# Inferring an exchange kernel from two level shifts

## The chain and the data

Four electrons occupy an open chain of four sites. With $\hbar=1$,

$$H_\lambda=T+(d+w_\lambda)M+\lambda\Big(U\sum_{j=1}^4 n_{j\uparrow}n_{j\downarrow}+V\sum_{j=1}^3 n_jn_{j+1}\Big),$$

where $T$ is nearest-neighbour hopping of amplitude $-t$ and $M=n_1-n_2-n_3+n_4$. We use mirror-even probes, so $\langle M\rangle$ is the single density variable. The counter-potential $w_\lambda$, with $w_0=0$, holds the ground-state density fixed, which makes $H_0$ the Kohn–Sham Hamiltonian. We are given $t$ = 1 eV and $d$ = 0.25 eV.

Two mirror-even singlet excitation energies start from Kohn–Sham gaps $\omega_+>\omega_-$. Their slopes with respect to $\lambda$ at $\lambda=0$, made for this exercise and rounded as data are, read

$\Delta_+$ = 104 meV and $\Delta_-$ = 111 meV,

with independent standard errors $\eta$ = 1 meV. Find $U$ and $V$, and decide whether the first-order kernel gives real excitation energies at $\lambda=1$.

## The Kohn–Sham response

Orbitals of parity $p=\pm$ are combinations of $(|1\rangle\pm|4\rangle)/\sqrt2$ and $(|2\rangle\pm|3\rangle)/\sqrt2$. In each two-level block, $M$ is the Pauli matrix $\sigma_z$ and the Hamiltonian is $-t\sigma_x+(d\pm t/2)\sigma_z\mp t/2$. Define

$$\omega_\pm=\sqrt{4t^2+(2d\pm t)^2},\qquad s_\pm=\frac{2t}{\omega_\pm},\qquad c_\pm=\frac{2d\pm t}{\omega_\pm}.$$

The lower orbital $i$ of each block is doubly occupied, the upper orbital $a$ is empty, and $|\langle a|\sigma_z|i\rangle|=s_p$. Double excitations begin at $\omega_++\omega_--2t$, above both gaps here, so neither singlet is degenerate with another even singlet. With $\xi=\omega^2$, the spin-summed response of $M$ to a potential coupled to $M$ is

$$\chi_s=\chi_++\chi_-,\qquad \chi_p=\frac{W_p}{\xi-\omega_p^2},\qquad W_p=4\omega_ps_p^2=\frac{16t^2}{\omega_p}.$$

**Predict: can $\chi_s$ be inverted at every frequency between the gaps?**

No. There $\chi_s$ falls from $+\infty$ to $-\infty$ and vanishes at

$$\xi_0=\frac{W_+\omega_-^2+W_-\omega_+^2}{W_++W_-},$$

that is, at $\omega$ = 2.312 eV.

## The first-order kernel

Insert $\chi=\chi_s+\lambda\chi_1+O(\lambda^2)$ into the Dyson equation $\chi^{-1}=\chi_s^{-1}-f_{Hxc}$. At fixed density $\chi_s$ is independent of $\lambda$, so $f_{Hxc}=\lambda f+O(\lambda^2)$ with

$$f=v_c+f_x(\omega)=\chi_s^{-1}\chi_1\chi_s^{-1}.$$

Here $v_c=(2U-V)/8$ is the second derivative of the Hartree energy $\frac U2\sum n_j^2+V\sum n_jn_{j+1}$ with respect to $\langle M\rangle$.

**Predict: does $\chi_1$ require a correlated wave function?**

It does not. In the equation of motion of the one-particle density matrix $\rho$, the interaction term already carries a factor $\lambda$. To first order it can be evaluated in the unperturbed determinant, where it becomes the Hartree–Fock field.

Let $\mathbf r_p=(x_p,y_p,z_p)=\langle\boldsymbol\sigma\rangle$ in the occupied orbital of block $p$. Let $X,Y,Z$ be the sums over both blocks, and $D=z_+-z_-$. Per spin, $\rho_{11}=1/2+Z/4$, $\rho_{22}=1/2-Z/4$, $|\rho_{12}|^2=(X^2+Y^2)/16$ and $\rho_{23}=-D/4$. Mirror symmetry and Wick's theorem give

$$E_{\rm int}=U+V(3-Z)+\frac{U-V}{4}Z^2-\frac V4(X^2+Y^2)-\frac V8D^2.$$

Block $p$ feels the field $\frac\lambda2(\partial E_{\rm int}/\partial\mathbf r_p)\cdot\boldsymbol\sigma$, which has a static and an induced part.

**Static part.** In the ground state $\mathbf r_p=(s_p,0,-c_p)$. The counter-potential subtracts the Hartree potential and the local exchange potential $v_x$, leaving $\lambda(\Sigma_x-v_x)$, where $\Sigma_x$ is the Fock exchange operator. Up to a constant in each block, $\Sigma_x-v_x=-\tau\sigma_x+\delta_p\sigma_z$, with

$$\tau=\frac V4(s_++s_-),\qquad \delta_\pm=u\pm\frac V8(c_+-c_-),\qquad \sum_p\frac{s_p(s_p\delta_p-c_p\tau)}{\omega_p}=0.$$

The last condition keeps $\langle M\rangle=-2(c_++c_-)$ fixed and determines $u$. Each orbital gap changes by $\lambda\gamma_p$, where

$$\gamma_p=\langle a|\Sigma_x-v_x|a\rangle-\langle i|\Sigma_x-v_x|i\rangle=2(s_p\tau+c_p\delta_p).$$

Both $\tau$ and $\gamma_p$ are proportional to $V$.

**Induced part.** A unit probe gives $\delta z_p=\chi_p/2$. Since $\mathbf r_p$ keeps its length, $\delta x_p=(c_p/s_p)\delta z_p$. The equation of motion $-\mathrm i\omega\,\delta z_p=-2t\,\delta y_p$ supplies $\delta y_p$. By time reversal, the response of $z_p$ to an $x$ field equals that of $x_p$ to a $z$ field, while for $y$ the sign flips.

Feed the induced fields back, and add the static change of $\chi_p$ under $t\to t+\lambda\tau$ in $W_p$ and $\omega_p\to\omega_p+\lambda\gamma_p$:

$$\begin{aligned}\chi_1={}&\Big(\frac{U-V}{8}-\frac{V\xi}{32t^2}\Big)\chi_s^2-\frac V{16}(\chi_+-\chi_-)^2-\frac V8\Big(\sum_p\frac{c_p}{s_p}\chi_p\Big)^2\\&+\sum_p\chi_p\Big(\frac{2\tau}{t}-\frac{\gamma_p}{\omega_p}+\frac{2\omega_p\gamma_p}{\xi-\omega_p^2}\Big).\end{aligned}$$

## The kernel at resonance

**Predict: $\chi_1$ diverges at $\omega_p$. Does $f$?**

A pole moving by $\lambda\Delta_p$ contributes $2\omega_pW_p\Delta_p/(\xi-\omega_p^2)^2$ to $\chi_1$. Division by $\chi_s^2$ cancels this divergence and leaves

$$\Delta_p=2s_p^2f(\omega_p)=\gamma_p+\frac{s_p^2}{4}U-\frac{4+s_p^2}{8}V.$$

For real orbitals define $(ab|ce)=\sum_{jk}\phi_a(j)\phi_b(j)v_{jk}\phi_c(k)\phi_e(k)$, with $v_{jj}=U$ and $v_{j,j\pm1}=V$. The transition density is $(s_p/4)(1,-1,-1,1)$ up to a sign. Orbital $i$ has density $(1-c_p)/4$ on each end site and $(1+c_p)/4$ on each inner site, and $a$ has the reverse. Hence

$$(ia|ia)=s_p^2v_c,\qquad (ii|aa)=\frac{s_p^2}{4}U+\frac{4-s_p^2}{8}V.$$

Thus $\Delta_p=\gamma_p+2(ia|ia)-(ii|aa)$, the Görling–Levy first-order singlet shift. Writing $(ia|f_x|ia)=s_p^2f_x$ and removing the Hartree term gives the Gonze–Scheffler identity,

$$2(ia|f_x(\omega_p)|ia)=\langle a|\Sigma_x-v_x|a\rangle-\langle i|\Sigma_x-v_x|i\rangle-(ii|aa).$$

The factor 2 belongs to our spin-summed response with spatial orbitals.

## Inverting the data

The slopes are linear in the parameters: $\boldsymbol\Delta=A\boldsymbol\theta$ with $\boldsymbol\theta=(U,V)^T$. The table lists $A$ and $B=A^{-1}$.

| $p$ | $\omega_p$ (eV) | $\partial\Delta_p/\partial U$ | $\partial\Delta_p/\partial V$ | $\partial U/\partial\Delta_p$ | $\partial V/\partial\Delta_p$ |
|---|---|---|---|---|---|
| $+$ | 2.500 | 0.160 | 0.348 | −6.17 | 5.71 |
| $-$ | 2.062 | 0.235 | 0.254 | 8.45 | −3.88 |

**Predict: are the errors of $U$ and $V$ correlated positively or negatively?**

Data errors propagate as $\delta\boldsymbol\theta=B\,\delta\boldsymbol\Delta$, so the covariance matrix is $\eta^2BB^T=\eta^2(A^TA)^{-1}$. All entries of $A$ are positive, which makes the off-diagonal element negative. The result is

$U$ = 296 ± 10 meV and $V$ = 163 ± 7 meV,

with correlation coefficient −0.94.

## The double pole

**Predict: which parameter makes the kernel singular at $\xi_0$?**

$U$ enters $f$ as the constant $U/8$, so the singularity comes from $V$. With a prime for $d/d\xi$, the leading term near $\xi_0$ is

$$f_x\simeq\frac{C}{(\xi-\xi_0)^2},\qquad C=\frac{\chi_1(\xi_0)}{\chi_s'(\xi_0)^2}.$$

Since $C\propto V$, it shares the relative error of $V$: $C$ = 0.0322 ± 0.0014 eV$^5$.

Now solve the Dyson equation with the kernel $\lambda f$:

$$\chi=\frac{\chi_s^2}{\chi_s-\lambda\chi_1}.$$

**Predict: how many poles does this function have in $\xi$?**

Three, because multiplying the denominator by $(\xi-\omega_+^2)^2(\xi-\omega_-^2)^2$ gives a cubic. To leading order in $\lambda$, the extra pole lies at $\xi_0+\lambda\chi_1/\chi_s'$ and has residue $\lambda^2\chi_1^2/\chi_s'$, with all functions taken at $\xi_0$. Since $\chi_s'<0$, this residue is negative. Since $C>0$, the extra pole moves down, while the pole from $\omega_-^2$ moves up.

Between $\omega_-^2$ and $\xi_0$, write the pole condition as $1/\lambda=g(\xi)$ with $g=f\chi_s$. This function tends to $+\infty$ at both ends. Its minimum, at $\xi_c$, defines $\lambda_c=1/g(\xi_c)$, and nearby

$$(\xi-\xi_c)^2\simeq\frac{2}{g''(\xi_c)}\Big(\frac1\lambda-\frac1{\lambda_c}\Big).$$

Here $g''(\xi_c)>0$, so the two poles merge at $\lambda_c$ and then leave the real axis.

Which poles are still real at $\lambda=1$? The curve shows the coupling $\lambda=1/g(\omega^2)$ that puts a pole at $\omega$, for the inferred $U$ = 296 meV and $V$ = 163 meV, so each crossing with a horizontal line is a real pole. The branches that start from $\omega_-$ and $\sqrt{\xi_0}$ at $\lambda=0$ meet at $\lambda_c$ = 0.757, and only the branch from $\omega_+$ reaches $\lambda=1$.

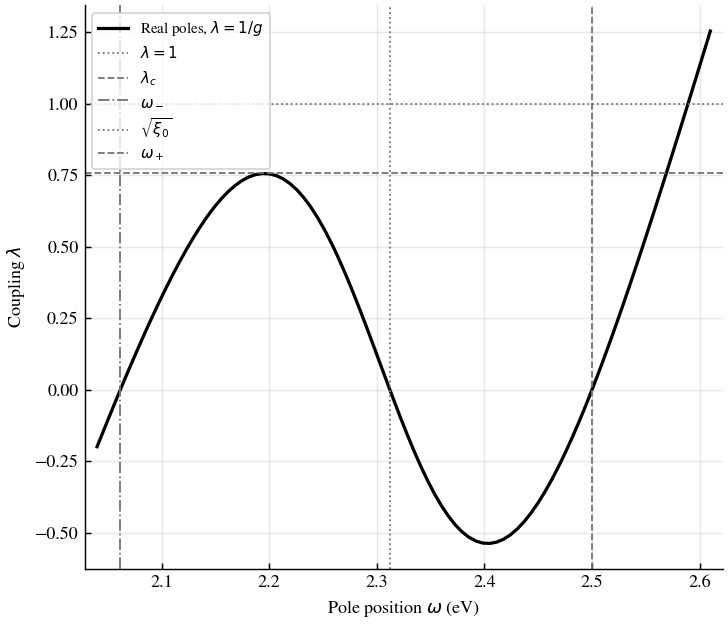

**Predict: does the uncertainty of $\xi_c$ enter the error of $\lambda_c$?**

Not to first order, because $g'(\xi_c)=0$. With $\mathbf G=\partial g/\partial\boldsymbol\theta$ at $\xi_c$,

$$\delta\lambda_c=-\lambda_c^2\,\mathbf G^TB\,\delta\boldsymbol\Delta,\qquad \eta_{\lambda_c}=\lambda_c^2\,\eta\,|B^T\mathbf G|.$$

The data give $\lambda_c$ = 0.757 ± 0.018, more than five standard errors below 1. At $\lambda=1$ the complex roots of the cubic correspond to $\omega$ = (2.199 ± 0.062 i) eV.

$H_\lambda$ is Hermitian and has real excitation energies, so this pair is produced by truncating the kernel at first order. The inferred $U$ and $V$ are unaffected, because they rest on the slopes at $\lambda=0$, which that kernel reproduces.